Dear colleague,

At fixed equivalent oxide thickness (EOT), a higher permittivity buys a thicker film, but a falling band offset can cancel the gain. Here is that trade-off, worked for a model HfO₂–TiO₂ series on silicon.

**Problem**

A uniform film of $(\mathrm{HfO_2})_{1-x}(\mathrm{TiO_2})_x$, with no interfacial layer, has relative permittivity $k$, thickness $t$ and conduction-band offset $\phi$ to Si. Its EOT, $d=t\,k_r/k$, is fixed at 0.5 nm, with reference permittivity $k_r$ = 3.9. The following parameters are assumed, so the results belong to the model:

- at $x=0$: $k_H$ = 20 and $\phi_H$ = 1.5 eV;
- at $x=1$: $k_T$ = 60 and $\phi_T$ = 0.3 eV;
- throughout: $k$ is linear in $x$, and the tunnelling mass $m$ is 0.2 free-electron masses.

(a) Find the composition of least direct leakage if $\phi=\phi_0-bk$.

(b) Repeat for $\phi=C/k^p$ through the same end points.

(c) What offset would rutile need to match the optimum of (a), at the same mass and EOT? Take its $c$ axis normal to the film, with $k_R$ = 170 (compiled value, Crystal data cards).

**Solution**

Take low temperature and low bias: electrons at the Si conduction-band edge meet a rectangular barrier at normal incidence. For a parabolic oxide band, the wavefunction decays with depth $z$ as $e^{-\kappa z}$, where $\kappa=\sqrt{2m\phi}/\hbar$. Write the current density in WKB form, $J=J_0e^{-S}$ with $S=2\kappa t$, and assume that $J_0$ is the same for all films at a given bias. Substituting $t=kd/k_r$ gives

$$S=k\sqrt{\frac{\phi}{E_0}},\qquad E_0=\frac{\hbar^2k_r^2}{8md^2}.$$

Here $E_0$ = 2.90 eV. The least leakage therefore belongs to the largest $k^2\phi$.

**(a)** The end points fix $b=(\phi_H-\phi_T)/(k_T-k_H)$ = 0.0300 eV and $\phi_0=\phi_H+bk_H$ = 2.10 eV. The derivative

$$\frac{d}{dk}\left[k^2(\phi_0-bk)\right]=k\,(2\phi_0-3bk)$$

changes from positive to negative at

$$k_*=\frac{2\phi_0}{3b},\qquad\text{where}\qquad\phi_*=\frac{\phi_0}{3}.$$

This optimum is independent of $m$ and $d$. It lies inside the series, at $x_*=(k_*-k_H)/(k_T-k_H)$ = 0.667. The table compares it with the end members, $J_H$ being the current density at $x=0$.

| $x$ | $k$ | $\phi$ (eV) | $t$ (nm) | $S$ | $J/J_H$ |
|---|---|---|---|---|---|
| 0 | 20 | 1.5 | 2.56 | 14.4 | 1 |
| 0.667 | 46.7 | 0.700 | 5.98 | 22.9 | 1.9 × 10⁻⁴ |
| 1 | 60 | 0.3 | 7.69 | 19.3 | 0.0073 |

**(b)** Now $S=\sqrt{C/E_0}\;k^{1-p/2}$, so

$$\frac{d\ln S}{d\ln k}=1-\frac p2.$$

A larger $k$ lowers the leakage for $p<2$, leaves it unchanged for $p=2$, and raises it for $p>2$. Our end points give

$$p=\frac{\ln(\phi_H/\phi_T)}{\ln(k_T/k_H)},$$

which is 1.46. This is below 2, so the best film is now the one at $x=1$.

The composition $x$ runs across the whole series in the figure, which shows $J/J_H$ for both offset laws at $d$ = 0.5 nm and a tunnelling mass of 0.2 free-electron masses. With the linear law the leakage falls to a minimum of $J/J_H$ = 1.9 × 10⁻⁴ at $x_*$ = 0.667 and then rises again. With the power law it falls steadily and meets the other curve at $x=1$, where $J/J_H$ = 0.0073.

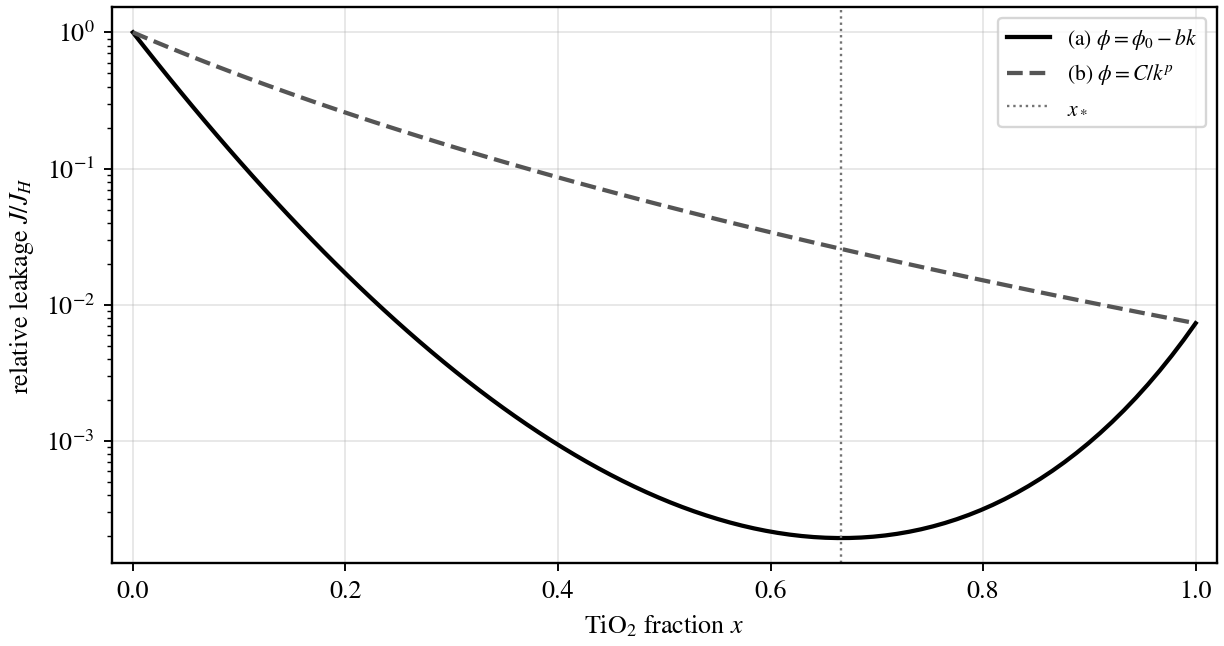

**(c)** Equal leakage requires equal $k^2\phi$. Rutile therefore needs $\phi_R=\phi_*(k_*/k_R)^2$ = 52.7 meV; any larger offset gives less direct leakage than the optimum of (a).

The two offset laws share their end points yet select different compositions, so the end members cannot settle the choice. An offset measurement at $x_*$ would distinguish them: the linear law predicts 0.700 eV there, and the power law predicts 0.434 eV.

With best wishes,
your colleague in theory